Dear colleague,

A calculated barrier whose error averages to zero still gives a rate whose error does not. The problem below works this out for one surface step of HF on HfO₂, because you will compare such rates with your vapour-etching data.

## Problem

An HF molecule adsorbed on HfO₂ passes its proton to a surface oxygen. We treat this as a model elementary step with the first-order rate constant

$$r_0=\nu\,e^{-E_0/(k_\mathrm{B}T)} ,$$

called the "rate" below and counted per adsorbed molecule. The data are:

- temperature $T$ = 500 K;
- standard deviation of the barrier error $s$ = 0.05 eV;
- assumed true barrier $E_0$ = 1.0 eV;
- assumed prefactor $\nu$ = 10¹³ s⁻¹, taken as free of error;
- Boltzmann constant $k_\mathrm{B}$ = 8.6173 × 10⁻⁵ eV/K.

The calculated barrier is $E=E_0+\delta$, where $\delta$ is Gaussian with mean zero and standard deviation $s$. Averages, written $\langle\cdots\rangle$, run over this error while the true barrier stays fixed. The quantities $\nu$, $E_0$ and $s$ do not depend on temperature.

(a) Find the mean predicted rate and its ratio to the true rate.

(b) Find the median prediction, and the fraction of predictions that exceed the mean.

(c) Find the activation energy that an Arrhenius plot of the mean predicted rate shows at 500 K.

(d) Four calculations have independent errors, each with the distribution above. Compare averaging their four rates with averaging their four barriers first.

## Solution

### (a) The mean

The predicted rate is

$$r=\nu\,e^{-(E_0+\delta)/(k_\mathrm{B}T)}=r_0\,e^{-\delta/(k_\mathrm{B}T)} .$$

Write $\delta=s z$, where $z$ is a Gaussian variable of mean zero and unit variance, and define the dimensionless ratio $\sigma=s/(k_\mathrm{B}T)$. Then $r=r_0e^{-\sigma z}$.

Two errors of equal size and opposite sign show where the bias comes from. For $\delta=+s$ the rate is multiplied by $e^{-\sigma}$ = 0.313, and for $\delta=-s$ by $e^{\sigma}$ = 3.19. The average of these two factors is $\cosh\sigma$ = 1.75, not 1. The exponential gains more from a barrier that is too low than it loses from one that is too high by the same amount.

For the full distribution,

$$\frac{\langle r\rangle}{r_0}=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-z^2/2-\sigma z}\,dz .$$

Completing the square gives

$$-\frac{z^2}{2}-\sigma z=-\frac{(z+\sigma)^2}{2}+\frac{\sigma^2}{2} .$$

The shifted Gaussian integrates to $\sqrt{2\pi}$, so that

$$B\equiv\frac{\langle r\rangle}{r_0}=e^{\sigma^2/2}=\exp\!\left(\frac{s^2}{2k_\mathrm{B}^2T^2}\right).$$

Now the numbers. The thermal energy is $k_\mathrm{B}T$ = 0.04309 eV. Hence $\sigma$ = (0.05 eV)/(0.04309 eV) = 1.160, in which the units cancel, and

$B$ = 1.96.

The true rate of the model is $r_0$ = 833 s⁻¹, and the mean predicted rate is $\langle r\rangle=Br_0$ = 1630 s⁻¹. Both rates rest on the assumed barrier and prefactor. The ratio $B$ does not, since $E_0$ and $\nu$ have cancelled from it.

If your etch rate is this $r$ times a known coverage and a known volume removed per event, its mean prediction carries the same factor $B$.

### (b) The median

The rate falls monotonically as $\delta$ rises. A prediction therefore exceeds $r_0$ when $\delta<0$, which has probability 1/2. The median predicted rate is $r_0$ = 833 s⁻¹, equal to the true rate.

A prediction exceeds the mean when $e^{-\sigma z}>e^{\sigma^2/2}$, that is, when $z<-\sigma/2$. The probability of this is

$$P(r>\langle r\rangle)=\frac12\,\mathrm{erfc}\!\left(\frac{\sigma}{2\sqrt2}\right),$$

which equals 28.1 %. Fewer than half of the predictions lie above the mean.

The integrand in (a) also tells us which calculations supply the mean. The part with $z<0$, where the barrier is underestimated, contributes the share

$$\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{0}e^{-(z+\sigma)^2/2}\,dz=\frac12\,\mathrm{erfc}\!\left(-\frac{\sigma}{\sqrt2}\right),$$

or 87.7 %. Half of the calculations thus supply this share of the average rate.

Dividing each predicted rate by $B$ would make the mean equal to $r_0$, but it would move the median to $r_0/B$ = 425 s⁻¹. One constant factor cannot centre both when $s>0$. You therefore have to say which of the two you want before you correct anything.

### (c) The apparent activation energy

Let $b=1/(k_\mathrm{B}T)$. From (a),

$$\ln\frac{\langle r\rangle}{\nu}=-bE_0+\frac{b^2s^2}{2} .$$

The Arrhenius slope at a given temperature defines the apparent activation energy:

$$E_\mathrm{app}=-\frac{d}{db}\ln\frac{\langle r\rangle}{\nu}=E_0-bs^2=E_0-\frac{s^2}{k_\mathrm{B}T} .$$

The second term has the unit eV²/eV = eV. Its size is (0.05 eV)²/(0.04309 eV) = 0.0580 eV, so that

$E_\mathrm{app}$ = 0.942 eV,

against the assumed true barrier of 1.0 eV. The shift has a direct meaning: the weighted Gaussian in (a) is centred at $z=-\sigma$, which is the barrier error $\delta=-s^2/(k_\mathrm{B}T)$. The mean rate has the slope of a barrier lowered by that amount. The median rate, being $r_0$ at each temperature, keeps the slope $E_0$.

### (d) Average the rates or the barriers?

The arithmetic mean of four predicted rates has the expectation $\langle r\rangle=Br_0$, because each term has it. More calculations reduce the scatter of this average and leave its bias at the factor 1.96.

Now average the barriers first and insert the result into the rate expression once. The error of the averaged barrier is $(\delta_1+\delta_2+\delta_3+\delta_4)/4$. Since the errors are independent, the expectation factorises:

$$\frac{\langle r_\mathrm{avg}\rangle}{r_0}=\left\langle e^{-\sigma z/4}\right\rangle^4=\left(e^{\sigma^2/32}\right)^4=e^{\sigma^2/8}=B^{1/4} .$$

This is 1.18, a mean rate of 985 s⁻¹. The averaged barrier is again Gaussian about $E_0$, so the median remains $r_0$.

Averaging the barriers first keeps the mean rate much closer to the true rate as $s$ grows: at $s$ = 0.1 eV the factor is 1.96, against 14.8 for averaged rates. The plot shows both factors on a logarithmic scale against the standard deviation $s$ of a single barrier, for four independent errors at a fixed temperature of 500 K. The vertical line marks the value used here, $s$ = 0.05 eV.

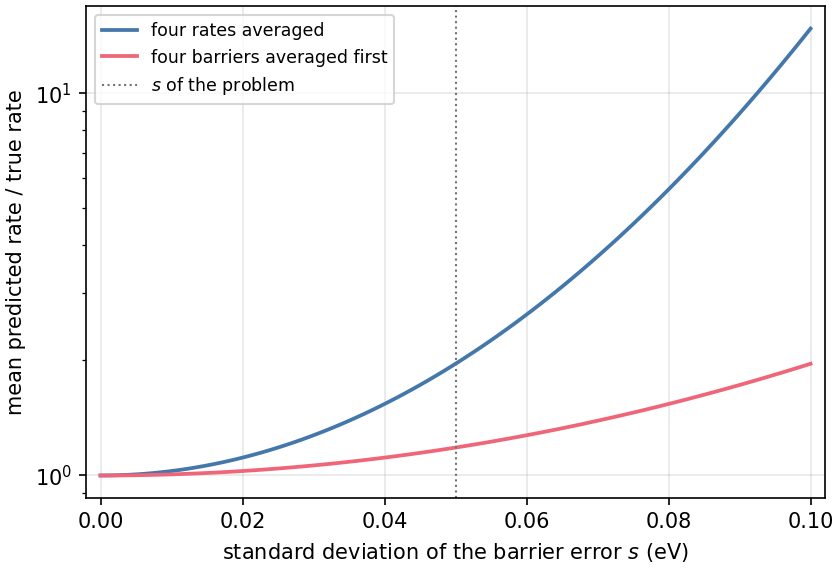

Independence matters here. If all four calculations share the same error $\delta$, the averaged barrier has that error too, and the factor returns to $B$.

For our comparison, then, average barriers with independent errors before exponentiating, and quote the resulting rate as a median. If you need a mean rate, state the factor $e^{\sigma^2/2}$ with it, using the standard deviation of the barrier that was actually inserted.